\section*{Question}

I have edge-sharing octahedra with one hole per site in the $t_{2g}$ shell and a $j=1/2$ ground doublet. The two $90^\circ$ metal--ligand--metal paths cancel when I project the hopping onto the doublet, so where does the Kitaev term come from? I would like a derivation of $J$, $K$ and $\Gamma$ in terms of $t_1,t_2,t_3,U,J_H$ that shows each step, and an explanation of what changes for corner-sharing octahedra of the Sr$_2$IrO$_4$ kind, where I have seen $J=16t^2/(9U)$.

\section*{Answer}

The cancellation removes virtual hops that end in the doublet, but a hole can also hop into the $j=3/2$ states. Hund's coupling makes the energy of the resulting two-hole state depend on the pseudospin orientation. That dependence gives $K$ and $\Gamma$.

\subsection*{1. Premises and conventions}

I use hole operators $h^\dagger_{a\alpha}$ with spin $\alpha$ and orbital $a=x,y,z$, meaning $d_{yz},d_{zx},d_{xy}$. All axes are the cubic axes of the octahedra. The bond lies in the $xy$ plane (a ``$z$ bond''), and
\begin{equation}
H_T=\sum_{ab\alpha}T_{ab}\,h^\dagger_{2a\alpha}h_{1b\alpha}+\mathrm{h.c.},\qquad
T=\begin{pmatrix}t_1&t_2&0\\t_2&t_1&0\\0&0&t_3\end{pmatrix}.
\label{eq:T}
\end{equation}
The on-site interaction has the Kanamori form with $U'=U-2J_H$:
\begin{equation}
\begin{aligned}
H_U={}&U\sum_a n_{a\uparrow}n_{a\downarrow}
+\sum_{a<b}\Big[\big(U'-\tfrac{J_H}{2}\big)n_an_b-2J_H\,\mathbf s_a\!\cdot\!\mathbf s_b\Big]\\
&+J_H\sum_{a\ne b}h^\dagger_{a\uparrow}h^\dagger_{a\downarrow}h_{b\downarrow}h_{b\uparrow}.
\end{aligned}
\end{equation}
Spin-orbit coupling for the hole is $\lambda\,\mathbf l\cdot\mathbf s$ with $\lambda>0$ and $(l_a)_{bc}=-i\epsilon_{abc}$. The premises on energies are:
\begin{itemize}
\item $|t_i|\ll U-3J_H$, so second-order perturbation theory in $H_T$ applies;
\item $t_i^2/(U-3J_H)\ll\lambda$, so the low-energy space has one $j=1/2$ hole on each site;
\item $\lambda\ll J_H,\ U-3J_H$, so $\lambda$ is dropped from the energy denominators. Statements at $J_H=0$ refer to the formulas obtained after $\lambda$ has been dropped.
\end{itemize}

\textbf{Hopping through the ligands.} Put site 1 at the origin, site 2 at $(d,d,0)$, and the ligands at $A=(d,0,0)$ and $B=(0,d,0)$. Through $A$, the $p_z$ orbital connects $d_{zx}$ on site 1 to $d_{yz}$ on site 2. Through $B$, it connects $d_{yz}$ on site 1 to $d_{zx}$ on site 2. The $d_{xy}$ orbitals of the two sites meet different, orthogonal $p$ orbitals on each ligand. The metal--ligand amplitudes are $t_{pd}$ and $-t_{pd}$, because the ligand lies on opposite sides of the two metal ions. With ligand energy $\Delta$ for the hole, second order gives $-t_{pd}(-t_{pd})/\Delta$, hence
\begin{equation}
t_2=t_{pd}^2/\Delta,\qquad t_1=t_3=0\quad\text{(pure ligand hopping)}.
\label{eq:lig}
\end{equation}
The derivation below keeps $t_1,t_2,t_3$ general.

\subsection*{2. The doublet and the cancellation}

The doublet is created by
\begin{equation}
f^\dagger_s=\frac1{\sqrt3}\sum_{a\alpha}(\sigma_a)_{\alpha s}\,h^\dagger_{a\alpha}.
\label{eq:f}
\end{equation}
Indeed, $\mathbf l\cdot\boldsymbol\sigma$ turns the coefficient $\sigma_a$ into $\sum_{bc}(-i\epsilon_{bac})\sigma_b\sigma_c=-2\sigma_a$, so $\mathbf l\cdot\mathbf s=-1$, the value for $j=1/2$. The index $s$ transforms as a spin-$1/2$ index under joint rotations of orbital and spin. The hopping projected onto the doublet is
\begin{equation}
\frac13\sum_{ab}T_{ab}\,\sigma_a\sigma_b=\frac{\tau}{3}\,\mathbf 1,\qquad \tau=\mathrm{tr}\,T=2t_1+t_3 .
\label{eq:proj}
\end{equation}
The two ligand paths contribute $t_2(\sigma_x\sigma_y+\sigma_y\sigma_x)=0$: they cancel.

\subsection*{3. Energies of the virtual two-hole states}

A spin triplet has two different orbitals in an antisymmetric combination, and $\mathbf s_a\cdot\mathbf s_b=1/4$ gives $U'-J_H$. A spin singlet in two different orbitals has $\mathbf s_a\cdot\mathbf s_b=-3/4$, which gives $U'+J_H$. The three doubly occupied orbitals form a matrix with $U$ on the diagonal and $J_H$ off it. Its eigenvalues are $U+2J_H$ for the equal-weight sum and $U-J_H$ twice. Thus
\begin{equation}
\begin{array}{ll}
\text{spin triplet, orbitals antisymmetric:}&U-3J_H,\\
\text{spin singlet, orbitals symmetric and traceless:}&U-J_H,\\
\text{spin singlet, orbital trace:}&U+2J_H.
\end{array}
\label{eq:levels}
\end{equation}

\subsection*{4. The state after one hop}

Write a state of the bond as $\sum_{ss'}X_{ss'}f^\dagger_{1s}f^\dagger_{2s'}|0\rangle$ with $X=Y\varepsilon/\sqrt2$ and $\varepsilon=i\sigma_y$. The choice $Y=1$ is the pseudospin singlet, and $Y=\sigma_n$ with $n=x,y,z$ are the three triplets. All four are normalised. Moving the hole from site 1 to site 2 and using $\varepsilon\sigma_b^T=-\sigma_b\varepsilon$ gives
\begin{equation}
-\frac{1}{3\sqrt2}\sum_{ab\alpha\beta}(A_{ab}\varepsilon)_{\alpha\beta}\,h^\dagger_{2a\alpha}h^\dagger_{2b\beta}|0\rangle,\qquad
A_{ab}=\sum_cT_{ac}\,\sigma_cY\sigma_b .
\label{eq:A}
\end{equation}
Expand $A_{ab}=A^0_{ab}+\sum_dA^d_{ab}\sigma_d$. Since $\varepsilon$ is antisymmetric and $\sigma_d\varepsilon$ symmetric, Fermi statistics keeps the symmetric part $S_{ab}$ of $A^0_{ab}$ (spin singlet) and the antisymmetric part $R^d_{ab}$ of $A^d_{ab}$ (spin triplet). The overlap of two such states is $\frac29\big[\sum S^*S'+\sum R^*R'\big]$.

The hop from 2 to 1 gives the same expression with $X\to-X^T$, which leaves the singlet unchanged and reverses the sign of the triplets. It therefore doubles the elements within each sector and cancels those between singlet and triplet. With $a=1/(U-3J_H)$, $b=1/(U-J_H)$ and $c=1/(U+2J_H)$, the effective Hamiltonian has the elements
\begin{equation}
E_{YY'}=-\frac49\Big[a\sum R^*R'+b\Big(\sum S^*S'-\tfrac13\mathrm{tr}S^*\,\mathrm{tr}S'\Big)+\tfrac c3\,\mathrm{tr}S^*\,\mathrm{tr}S'\Big].
\label{eq:E}
\end{equation}

\subsection*{5. Singlet and triplet energies}

Let $\theta=\mathrm{tr}\,T^2$.

\textbf{Singlet, $Y=1$.} From $\sigma_c\sigma_b=\delta_{cb}+i\sum_d\epsilon_{cbd}\sigma_d$ one has $S=T$ and $A^d_{ab}=i\sum_cT_{ac}\epsilon_{cbd}$. Contracting the $\epsilon$ symbols,
\begin{equation}
\sum|R|^2=\tfrac12\big[2\theta-(\theta-\tau^2)\big]=\tfrac12(\theta+\tau^2),
\end{equation}
\begin{equation}
E_s=-\frac49\Big[\frac a2(\theta+\tau^2)+b\Big(\theta-\frac{\tau^2}3\Big)+\frac{c\,\tau^2}3\Big].
\label{eq:Es}
\end{equation}

\textbf{Triplets, $Y=\sigma_n$.} Now use
\begin{equation}
\sigma_c\sigma_n\sigma_b=\delta_{cn}\sigma_b-\delta_{cb}\sigma_n+\delta_{nb}\sigma_c+i\epsilon_{cnb}.
\end{equation}
The second term gives $T_{ab}\sigma_n$, which is symmetric in $ab$ and drops out of $R$. What remains is the antisymmetric part of $T_{an}\delta_{bd}+\delta_{nb}T_{ad}$. For triplets $m$ and $n$, the direct contraction of this expression is $5T^2+\theta$ and the one with $a,b$ exchanged is $2T^2+2\tau T$, read as matrices in $mn$. Half their difference is
\begin{equation}
G\equiv\sum R^*R'=\tfrac12\big(\theta-2\tau T+3T^2\big).
\label{eq:G}
\end{equation}
The scalar part is $A^0_{ab}=i\sum_cT_{ac}\epsilon_{cnb}$, whose trace vanishes because $T$ is symmetric. Its direct contraction is $\theta-T^2$ and its exchanged one is $\theta-\tau^2-2T^2+2\tau T$. Half their sum is
\begin{equation}
F\equiv\sum S^*S'=\tfrac12\big(2\theta-\tau^2+2\tau T-3T^2\big).
\label{eq:F}
\end{equation}
The matrices $T$ and $T^2$ cancel in the sum, $G+F=\frac12(3\theta-\tau^2)\mathbf 1$, so
\begin{equation}
E_{mn}=-\frac49\Big[\frac b2(3\theta-\tau^2)\,\delta_{mn}+(a-b)\,G_{mn}\Big],\qquad
a-b=\frac{2J_H}{D},
\label{eq:Emn}
\end{equation}
with $D=(U-3J_H)(U-J_H)$. All anisotropy is therefore proportional to $J_H$.

\subsection*{6. Reading off the couplings}

Match these elements to
\begin{equation}
H_{12}=E_0+J\,\mathbf S_1\!\cdot\!\mathbf S_2+K\,S_1^zS_2^z+\Gamma\,(S_1^xS_2^y+S_1^yS_2^x).
\label{eq:H}
\end{equation}
The operator $S_1^aS_2^b$ maps $Y$ to $-\frac14\sigma_aY\sigma_b$. Hence
\begin{equation}
\begin{aligned}
E_s&=E_0-\tfrac34J-\tfrac14K, & E_{xx}&=E_{yy}=E_0+\tfrac14J+\tfrac14K,\\
E_{zz}&=E_0+\tfrac14J-\tfrac14K, & E_{xy}&=-\tfrac12\Gamma,
\end{aligned}
\end{equation}
so $J=E_{zz}-E_s$, $K=2(E_{xx}-E_{zz})$ and $\Gamma=-2E_{xy}$.

From $(T^2)_{xx}=t_1^2+t_2^2$, $(T^2)_{zz}=t_3^2$ and $(T^2)_{xy}=2t_1t_2$,
\begin{equation}
G_{xx}-G_{zz}=\tfrac12\big[3t_2^2-(t_1-t_3)^2\big],\qquad G_{xy}=t_2(t_1-t_3).
\end{equation}
Inserting these in (\ref{eq:Emn}) gives
\begin{equation}
K=\frac{8J_H}{9}\,\frac{(t_1-t_3)^2-3t_2^2}{D},\qquad
\Gamma=\frac{16J_H}{9}\,\frac{t_2(t_1-t_3)}{D}.
\label{eq:KG}
\end{equation}
For $J$, collect the coefficients of $a$, $b$ and $c$ in $E_{zz}-E_s$:
\begin{equation}
\begin{aligned}
G_{zz}-\tfrac12(\theta+\tau^2)&=\tfrac12(3t_3+\tau)(t_3-\tau)=-2t_1(t_1+2t_3),\\
F_{zz}-\theta+\tfrac13\tau^2&=-\tfrac16(\tau-3t_3)^2=-\tfrac23(t_1-t_3)^2,
\end{aligned}
\end{equation}
and $-\tau^2/3$ for $c$. Therefore
\begin{equation}
J=\frac4{27}\left[\frac{6t_1(t_1+2t_3)}{U-3J_H}+\frac{2(t_1-t_3)^2}{U-J_H}+\frac{(2t_1+t_3)^2}{U+2J_H}\right].
\label{eq:J}
\end{equation}

Two limits answer the first part of the question.
\begin{itemize}
\item At $J_H=0$, $K=\Gamma=0$ and $J=\frac49(2t_1+t_3)^2/U$. This equals $4(\tau/3)^2/U$, the superexchange of the projected hopping (\ref{eq:proj}).
\item For pure ligand hopping (\ref{eq:lig}), $J=\Gamma=0$ and
\begin{equation}
K=-\frac{8J_H\,t_2^2}{3D}.
\label{eq:Kpure}
\end{equation}
This is the Jackeli--Khaliullin mechanism: a ferromagnetic Ising coupling along the axis normal to the plane of the bond and its ligands.
\end{itemize}

\subsection*{7. Corner-sharing contrast, with numbers}

Take a model layer of the Sr$_2$IrO$_4$ kind: straight $180^\circ$ bonds, undistorted octahedra and one $t_{2g}$ hole per site. On a bond along $x$, $d_{zx}$ hops through $p_z$ and $d_{xy}$ through $p_y$, each with amplitude $t=t_{pd}^2/\Delta$. The orbital $d_{yz}$ has angular momentum $\pm2$ about the bond and does not couple to $p$ orbitals. So $T=\mathrm{diag}(0,t,t)$, which is (\ref{eq:T}) with $t_1=t$, $t_2=t_3=0$ and the special axis relabelled from $z$ to $x$. The paths now add in the projected hopping, $\tau/3=2t/3$, and (\ref{eq:KG}) and (\ref{eq:J}) become
\begin{equation}
J=\frac{8t^2}{27}\left[\frac3{U-3J_H}+\frac1{U-J_H}+\frac2{U+2J_H}\right]
\;\xrightarrow{\;J_H\to0\;}\;\frac{16t^2}{9U},
\qquad K_x=\frac{8J_Ht^2}{9D},
\label{eq:corner}
\end{equation}
where $K_x$ multiplies $S_1^xS_2^x$, and $\Gamma=0$.

Assumed model parameters are $t=0.25$ eV, $U=2$ eV and $J_H=0.2$ eV. The formula you quote gives
\begin{equation}
J(J_H=0)=\frac{16t^2}{9U}=55.6\ \mathrm{meV}.
\end{equation}
With the assumed $J_H$ restored, (\ref{eq:corner}) gives $J=65.4$ meV and $K_x=4.41$ meV, a ratio $K_x/J=0.0674$.

For an edge-sharing bond with the same $t_{pd}$, $\Delta$, $U$ and $J_H$, (\ref{eq:lig}) sets $t_2=t$. Equation (\ref{eq:Kpure}) then gives $K=-13.2$ meV with $J=\Gamma=0$. This $K$ is $-3$ times the corner-sharing $K_x$. In this model, changing the bond geometry turns a mainly Heisenberg coupling into a pure Kitaev coupling.

The factor $a-b=2J_H/D$ in (\ref{eq:Emn}), which ties all anisotropy to Hund's coupling, is illustrated by plotting the couplings of both bond geometries against $J_H$, with $t=0.25$ eV and $U=2$ eV held fixed. At $J_H=0$ both Kitaev couplings vanish and the corner-sharing $J$ equals $16t^2/(9U)$. As $J_H$ grows, the edge-sharing $K$ becomes increasingly negative, while the corner-sharing $K_x$ is positive and remains much smaller than $J$.

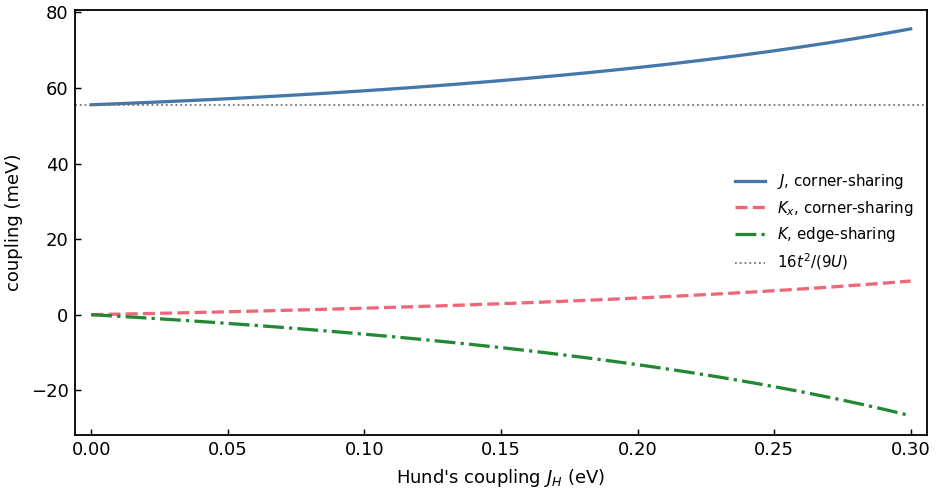

